Failure-criterion dependence of the apparent activation energy

Let the threshold shift of a transistor under constant gate bias follow a stretched exponential in time, with exponent b = T/T₀ and time constant τ = (1/ν) exp(E/kT). The time t_f to reach a fraction f of the full shift then obeys an Arrhenius law with the energy

E_f = E + kT₀ ln[−ln(1 − f)].

The eight problems below build this result and apply it to a model a-IGZO transistor.

Conventions

T is the absolute temperature, with 0 °C at 273.15 K, k the Boltzmann constant and ln the natural logarithm. Bias and temperature are constant during each stress run. ΔV(t) is the threshold shift since the start of stress, ΔV∞ is its limit at long times, and s(t) = ΔV(t)/ΔV∞ is the completed fraction, which runs from 0 to 1 for either sign of the shift. The failure criterion is a fraction f with 0 < f < 1. The abbreviation Λ = −ln(1 − f) is used throughout; Λ is positive and grows with f.

Problem 1. From a slowing rate to the stretched exponential

The part of the shift still to come, u = 1 − s, decays as du/dt = −r(t)u. The rate coefficient falls with time as

r(t) = (b/τ)(t/τ)^(b−1), with 0 < b < 1.

Find s(t) for s(0) = 0, and the completed fraction at t = τ.

Solution

Dividing by u gives d(ln u)/dt = −r(t). The start condition is u(0) = 1, so integration from 0 to t gives

ln u = −∫₀ᵗ r(t′) dt′ = −(t/τ)^b.

The integral converges at its lower limit because b > 0. Hence

s(t) = 1 − exp[−(t/τ)^b].

At t = τ the exponent is −1 for every b, so s(τ) = 1 − 1/e = 0.632. The time constant τ is therefore itself the time to a particular failure criterion, f = 1 − 1/e.

Problem 2. Time to a chosen fraction

Find the time t_f at which s = f. For which criteria is t_f shorter than τ?

Solution

Since s(t) rises strictly with t, there is one solution. Setting s = f gives

exp[−(t_f/τ)^b] = 1 − f.

Taking the logarithm and changing the sign gives (t_f/τ)^b = −ln(1 − f) = Λ. Raising both sides to the power 1/b gives

t_f = τ Λ^(1/b).

Because 1/b is positive, t_f < τ when Λ < 1, which means f < 1 − 1/e. For larger f, t_f exceeds τ.

The exponent b thus enters the time to every criterion except f = 1 − 1/e, where Λ = 1. If b changes with temperature, it changes the temperature dependence of t_f at all the other criteria. Problem 3 works this out.

Problem 3. The apparent activation energy

Now let

b = T/T₀ and τ = (1/ν) exp(E/kT),

where E, ν and T₀ do not depend on temperature. The apparent activation energy is defined as the slope

E_app = d(ln t_f)/d(1/kT) at fixed f.

Find E_app and the Arrhenius prefactor.

Solution

The logarithm of the result of Problem 2 is ln t_f = ln τ + (1/b) ln Λ. With 1/b = T₀/T this becomes

ln t_f = −ln ν + E/kT + (T₀/T) ln Λ.

The last term can be written as kT₀ ln Λ/(kT). It has the same temperature dependence as the term with E, and the two combine:

ln t_f = −ln ν + (E + kT₀ ln Λ)/kT.

This is a straight line in 1/kT. Its slope is

E_app = E_f = E + kT₀ ln[−ln(1 − f)],

and the time itself is

t_f = (1/ν) exp(E_f/kT).

The prefactor 1/ν is the same for every criterion. Three consequences follow.

First, E_f = E at f = 1 − 1/e, where ln Λ = 0. A stricter criterion (smaller f) gives a smaller energy, and a looser one a larger energy.

Second, two criteria f₁ and f₂ with Λ₁ and Λ₂ have energies that differ by

E_f₂ − E_f₁ = kT₀ ln(Λ₂/Λ₁).

The difference does not contain E or ν, so it gives T₀ directly.

Third, the Arrhenius lines for different criteria are not parallel. Extended to 1/T = 0, they all meet at t = 1/ν.

Problem 4. Where the criterion dependence comes from

Repeat Problem 3 with an exponent b that has the same value at all temperatures. Then find E_app for an arbitrary differentiable b(T) > 0, with τ as before.

Solution

With constant b, the term (1/b) ln Λ does not depend on temperature. The slope of ln t_f against 1/kT is then E for every f. The criterion changes the prefactor, which becomes (1/ν)Λ^(1/b). The Arrhenius lines are parallel.

For a general b(T), differentiation of ln t_f = −ln ν + E/kT + (1/b) ln Λ gives

E_app = E + ln Λ · d(1/b)/d(1/kT).

The criterion dependence is the product of two factors. The factor ln Λ measures how far the criterion is from 1 − 1/e on a double logarithmic scale. The other factor measures how the stretching changes with temperature. For b = T/T₀,

1/b = kT₀ · (1/kT),

so the second factor is the constant kT₀, and the result of Problem 3 returns.

The two cases can be told apart by evaluating the same stress runs at two criteria. Equal slopes correspond to constant b, and slopes that differ by kT₀ ln(Λ₂/Λ₁) correspond to b = T/T₀.

Problem 5. One curve for all temperatures

Define the energy

ε = kT ln(νt),

which rises with stress time at fixed temperature. Write s as a function of ε under the premises of Problem 3. Then interpret E_f with a distribution of barriers, and find the most probable and the mean barrier.

Solution

From the formula for τ,

ln(t/τ) = ln(νt) − E/kT = (ε − E)/kT.

Multiplication by b = T/T₀ gives b ln(t/τ) = (ε − E)/kT₀. The temperature has cancelled from the denominator, and

s = G(ε) = 1 − exp{−exp[(ε − E)/kT₀]}.

Runs at all temperatures fall on this one curve when they are plotted against ε. The completed fraction equals f at one value of ε, which follows from exp[(ε − E)/kT₀] = Λ:

ε = E + kT₀ ln Λ = E_f.

This explains the Arrhenius law. Reaching the fraction f means reaching the fixed energy E_f = kT ln(νt_f), whatever the temperature.

For the barrier picture, take many sites that contribute equally to the shift. Let a site with barrier ε′ convert at the sharp time (1/ν) exp(ε′/kT). At time t, all sites with ε′ < kT ln(νt) have converted, so G(ε) is the fraction of sites with a barrier below ε. In this picture E_f is the barrier below which the fraction f of the sites lies.

With y = (ε − E)/kT₀, the density of barriers is

g(ε) = dG/dε = (1/kT₀) exp(y − e^y).

Its derivative with respect to y is proportional to (1 − e^y) exp(y − e^y). It changes from positive to negative at y = 0, so the most probable barrier is E.

For the mean, substitute z = e^y:

∫ y exp(y − e^y) dy = ∫₀^∞ (ln z) e^(−z) dz = −γ,

where the first integral runs over all real y and γ = 0.577 is Euler's constant. The mean barrier is E − γkT₀, which lies below the most probable one.

The density extends to negative ε. The weight of that part is

G(0) = 1 − exp[−exp(−E/kT₀)],

and it corresponds to times shorter than 1/ν. Consequently E_f is positive for f > G(0).

Problem 6. A criterion in volts

A test ends at a fixed shift ΔV_c, with the same sign as ΔV∞. When does the formula for E_f apply unchanged? Find the correction for a full shift that grows with temperature as ΔV∞ = V₀ exp(−w/kT), with constant V₀ and w > 0. All other premises of Problem 3 hold.

Solution

The criterion in volts corresponds to the fraction f = ΔV_c/ΔV∞. If ΔV∞ is the same at all test temperatures, f is fixed and the formula applies unchanged.

In the other case, write x = 1/kT. The fraction becomes f = (ΔV_c/V₀) exp(wx), with df/dx = wf, and the criterion can be reached while f < 1. The time to the criterion obeys

ln t = −ln ν + x[E + kT₀ ln Λ(f)].

Now f also varies with x. From dΛ/df = 1/(1 − f), the derivative of ln Λ with respect to x is wf/[(1 − f)Λ]. Therefore

E_app = E_f + (T₀/T) · wf/[(1 − f)Λ].

The correction is positive: heating raises the full shift, so the fixed voltage becomes a smaller fraction and is reached sooner. For f → 0 the ratio f/[(1 − f)Λ] tends to 1, and the correction tends to wT₀/T. Since the correction depends on T, the Arrhenius plot is then no longer a straight line in general.

Problem 7. Extrapolation from hot to cold

The time t_f is known at a hot temperature T₂ and wanted at a cold temperature T₁ < T₂. The premises of Problem 3 hold. Find the correct ratio of the two times. By what factor is the cold time wrong if E, taken from the temperature dependence of τ, is used in place of E_f?

Solution

The common prefactor cancels in the ratio:

t_f(T₁)/t_f(T₂) = exp[(E_f/k)(1/T₁ − 1/T₂)].

Using E gives the same expression with E in place of E_f. The wrong cold time divided by the correct one is

M = exp{[(E − E_f)/k](1/T₁ − 1/T₂)}.

Insertion of E − E_f = −kT₀ ln Λ gives

M = Λ^(−T₀(1/T₁ − 1/T₂)) = Λ^(1/b₂ − 1/b₁),

where b₁ = T₁/T₀ and b₂ = T₂/T₀. Since b₁ < b₂, the exponent is negative. For f < 1 − 1/e, Λ is below 1 and M is above 1, so the cold lifetime is overestimated. The factor M does not depend on E or ν.

Problem 8. a-IGZO transistor from 40 to 100 °C

A model a-IGZO transistor is stressed at 40, 60, 80 and 100 °C. Failure is set at f = 0.05 of the full shift, which is taken to be the same at all four temperatures. The assumed parameters are E = 1.0 eV, T₀ = 600 K and ν = 10¹⁰ s⁻¹. Find the apparent activation energy, the failure times, and the error made by extrapolating from 100 to 40 °C with E.

Solution

Step 1: the energy. The criterion gives

Λ = −ln(1 − f) = 0.05129 and ln Λ = −2.970.

The energy scale of the stretching is kT₀ = 51.7 meV. Hence

E_f = E + kT₀ ln Λ = 0.846 eV.

This is 154 meV below E.

Step 2: the times. The exponent is b = T/T₀, the time constant is τ = (1/ν) exp(E/kT), and the failure time is t_f = (1/ν) exp(E_f/kT).

40 °C: b = 0.522, τ = 1.24 × 10⁶ s, t_f = 4190 s
60 °C: b = 0.555, τ = 1.34 × 10⁵ s, t_f = 638 s
80 °C: b = 0.589, τ = 1.87 × 10⁴ s, t_f = 120 s
100 °C: b = 0.622, τ = 3210 s, t_f = 27.0 s

All four exponents lie between 0 and 1, as Problem 1 requires.

Step 3: a check by the slope. Solving 1 − exp[−(t/τ)^b] = f numerically at the lowest and the highest temperature gives two times without use of the formula for E_f. The slope of ln t against 1/kT between them is 0.846 eV, in agreement with step 1.

Step 4: the extrapolation. Between 100 and 40 °C the failure time grows by the factor 155. With E in place of E_f the factor would be 387. Starting from the correct time at 100 °C, the wrong energy predicts 1.05 × 10⁴ s at 40 °C instead of 4190 s. The lifetime is overestimated by the factor M = 2.50.

Step 5: other criteria. The same stress runs, carried far enough, give these energies:

f = 0.05: E_f = 0.846 eV
f = 0.5: E_f = 0.981 eV
f = 0.9: E_f = 1.04 eV

The first two criteria lie below 1 − 1/e and give energies below E. The third lies above it and gives an energy above E.

The apparent activation energy rises with f throughout, steeply near both ends of the range and more gently between them, and it crosses E at f = 1 − 1/e. The curve shows E_f against the failure criterion, with E = 1.0 eV and T₀ = 600 K held fixed.

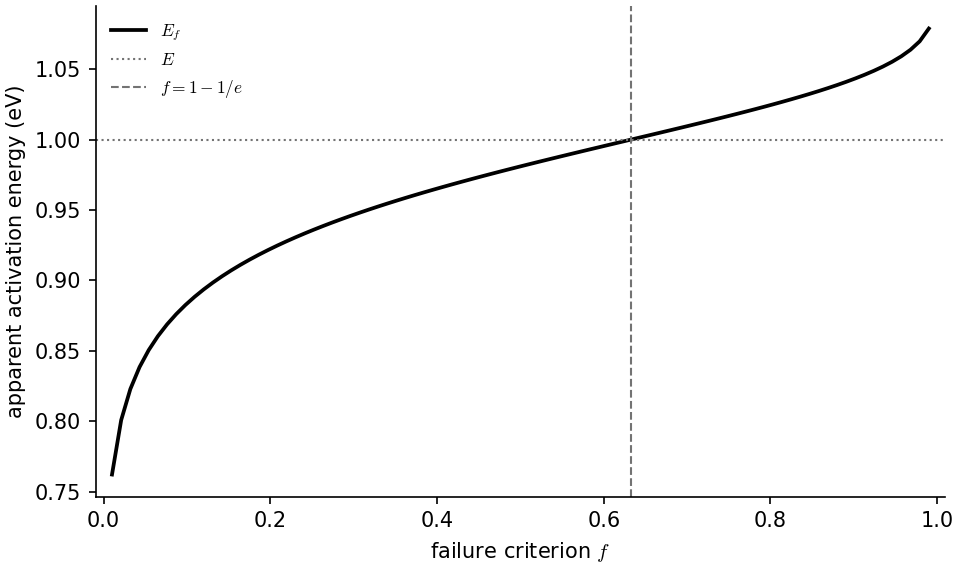

In the barrier picture of Problem 5, the mean barrier is 0.970 eV. The weight at negative barriers is G(0) = 4.0 × 10⁻⁹, which is below f, so E_f is positive as required.

All these values belong to the model with its assumed parameters. An apparent activation energy for this transistor is complete when the failure criterion is stated with it: at f = 0.05 it is 0.846 eV, although the time constant τ has the energy 1.0 eV.